DEPTH MOMENTS OF P IN AMORPHOUS Ge: THE ASSUMPTION OF UNIFORM DENSITY

PROBLEM

A P ion starts at 50 keV inside an amorphous Ge target. The hierarchy for its depth moments assumes that the atomic density N does not depend on depth.
(a) Locate this assumption in the derivation.
(b) Derive the first correction for a weak density gradient.
(c) Evaluate it for normal incidence in a model target.

Conventions. Depth x increases into the target, z is the starting depth, and η = cos θ, where θ is the angle between the initial direction and the x axis. A collision transfers energy T and deflects the ion by the laboratory angle φ. Collisions are independent and binary, target atoms are at rest, and directions are distributed uniformly in azimuth about the incoming direction. The target extends to both sides of the starting point, and the ion stops at E = 0.

SOLUTION (a): WHERE UNIFORMITY ENTERS

Let F(x; z, E, η) dx be the probability that the ion stops between x and x + dx. Over a short path δR it moves to z + η δR and collides with probability N(z) δR ∫dσ. Balancing the two outcomes gives

η ∂F/∂z = N(z) K F,
K F = ∫dσ [F(E, η) − F(E−T, η′)],

where η′ is the direction cosine after the collision and the azimuthal average is understood.

Define the displacement moments Dⁿ = ∫(x−z)ⁿ F dx. Since ∂(x−z)ⁿ/∂z = −n(x−z)ⁿ⁻¹,

η [∂Dⁿ/∂z + n Dⁿ⁻¹] = N(z) K Dⁿ.   (1)

The assumption enters here. If N = N₀ everywhere, F depends on x − z alone, so ∂Dⁿ/∂z = 0. Writing Mⁿ for the moments of the uniform target,

n η Mⁿ⁻¹ = N₀ K Mⁿ.   (2)

Now set Mⁿ = Σ (2l+1) F_l^n(E) P_l(η). Two identities are needed:

(2l+1) η P_l = (l+1) P_(l+1) + l P_(l−1),
azimuthal average of P_l(η′) = P_l(η) P_l(cos φ).

Comparing coefficients of P_l in (2) gives the hierarchy

n [l F_(l−1)^(n−1) + (l+1) F_(l+1)^(n−1)]
  = (2l+1) N₀ ∫dσ [F_l^n(E) − P_l(cos φ) F_l^n(E−T)].   (3)

It starts from F_0^0 = 1 and F_l^0 = 0 for l > 0. The moments with n ≥ 1 vanish at E = 0. Order n therefore needs order n−1 as its source and no higher order.

SOLUTION (b): FIRST CORRECTION

Let the density be N(x) = N₀ ρ(βx), with ρ(0) = 1 and ρ′(0) = 1. Thus β is the relative density slope at x = 0. Take ρ smooth, bounded below by a positive constant, and with bounded first and second derivatives. The ion starts at z = 0.

Step 1. Introduce the density-weighted depth

u(x) = ∫₀ˣ ρ(βx′) dx′.

With ζ = u(z), ∂/∂z = (N/N₀) ∂/∂ζ. The factor N(z) cancels from the backward equation, leaving that of a uniform target of density N₀. The moments of u are therefore ⟨uⁿ⟩ = Mⁿ, given by (3).

Step 2. Invert the map. From u = x + βx²/2 + … follows

x = u − βu²/2 + O(β²|u|³).

The bounds on ρ make the third derivative of x(u) at most a constant times β², so the remainder holds for every u.

Step 3. Average, assuming a finite third absolute moment of u:

⟨x⟩ = M¹ − (β/2) M² + O(β²).   (4)

This is the required correction. A density that rises with depth (β > 0) lowers the mean depth. The first moment in x now needs the second moment of the uniform target, although the hierarchy in u stays closed.

Check against (1). For a start at small z, the local density is N₀(1+βz), so to first order D¹ = (1−βz) M¹ − (β/2) M². At z = 0 the left side of (1) is η(1 − βM¹). By (2), the right side is η − (β/2)·2ηM¹, which is the same.

SOLUTION (c): SIZE FOR P AT 50 keV

Model. The masses are M₁ = 30.97 amu for P and M₂ = 72.63 amu for Ge. Electronic energy loss is set to zero. The assumed cross-section is

dσ = C E^(−1/2) T^(−3/2) dT,   0 < T ≤ γE,
γ = 4M₁M₂/(M₁+M₂)².

The mean energy loss per path length at density N₀ is q = N₀ ∫T dσ = 2N₀C√γ. It is independent of E and has the assumed value 450 eV/nm. The assumed density slope is β = 0.001 nm⁻¹. The results below belong to this model.

Step 1: kinematics. With t = T/E and b = (1 + M₂/M₁)/2, momentum and energy conservation give

cos φ = (1 − bt)/√(1−t).

Step 2: scaling. The power law makes F_l^n = a_l^n (E/q)ⁿ. Equation (3) becomes

n [l a_(l−1)^(n−1) + (l+1) a_(l+1)^(n−1)] = (2l+1) J_l^n a_l^n,

J_l^n = (1/(2√γ)) ∫₀^γ dt t^(−3/2) [1 − P_l(cos φ)(1−t)ⁿ].

Step 3: integrals. Substitute t = γs², and write A = arcsin(√γ)/√γ and r = √(1−γ). Then

J_1^1 = A − (1−r)/γ + b(r+A)/2 = 1.94,
J_0^2 = 2 − γ/3 = 1.72,
J_2^2 = (1+6b)/2 − γ(3b²+6b−1)/6 + 3b²γ²/10 = 3.67.

Step 4: coefficients. The hierarchy gives

a_1^1 = 1/(3J_1^1),
a_0^2 = 2/(3J_1^1 J_0^2),
a_2^2 = 4/(15J_1^1 J_2^2).

At normal incidence every P_l(1) = 1, so M¹ = 3a_1^1 E/q and M² = (a_0^2 + 5a_2^2)(E/q)². Hence

M¹ = (E/q)/J_1^1 = 57.2 nm,
M² = (E/q)² [2/(3J_1^1 J_0^2) + 4/(3J_1^1 J_2^2)] = 4770 nm².

Step 5: correction. Equation (4) gives the first-order shift

−βM²/2 = −2.38 nm,

which is −4.17 percent of the uniform-density mean depth. To first order the corrected mean depth is 54.8 nm.

For another slope, the relative shift is −βℓ with ℓ = M²/(2M¹) = 41.7 nm. Since M¹ ∝ E and M² ∝ E², ℓ is proportional to E: at fixed β and q, doubling the ion energy doubles the relative first-order shift.

The plot below shows the first-order mean depth at normal incidence against ion energy, for a uniform target and for β = ±0.001 nm⁻¹, with q fixed at 450 eV/nm. The uniform-density result is a straight line; a density that rises with depth bends the curve below it, and one that falls with depth bends it above. The absolute shift grows as E², so the curves nearly coincide at low energy and separate clearly at high energy.

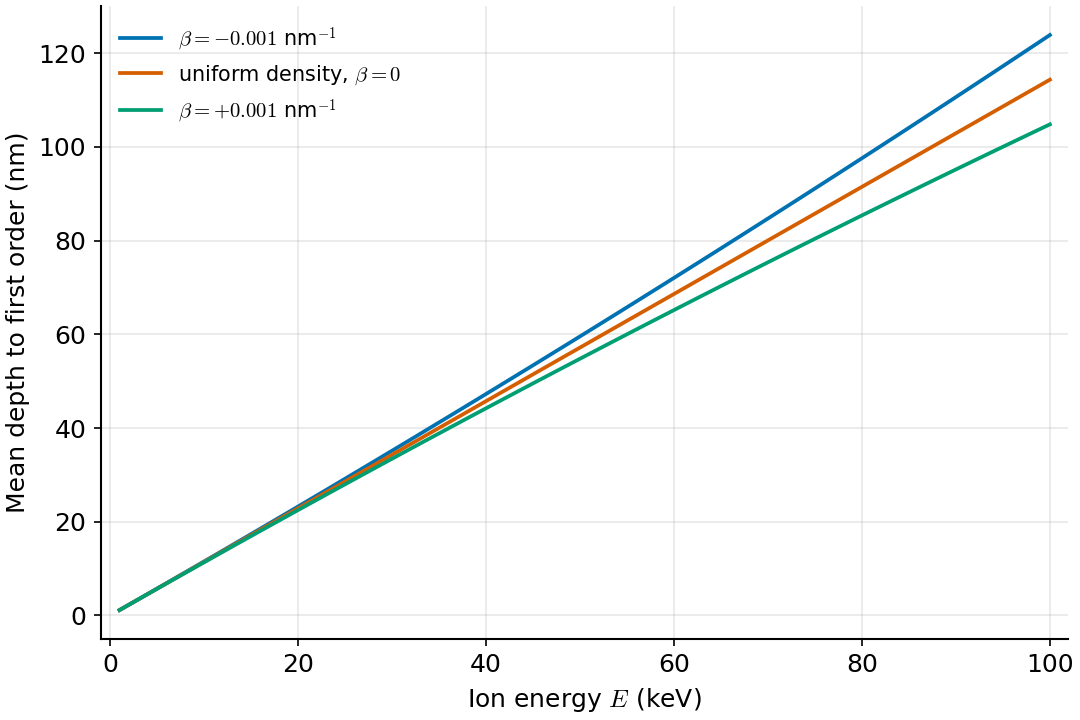

ANSWER

Uniform density removes η ∂Dⁿ/∂z from (1). Restoring a weak gradient changes the mean depth by −βM²/2 to first order. For the model P ion at 50 keV this is −2.38 nm, or −4.17 percent.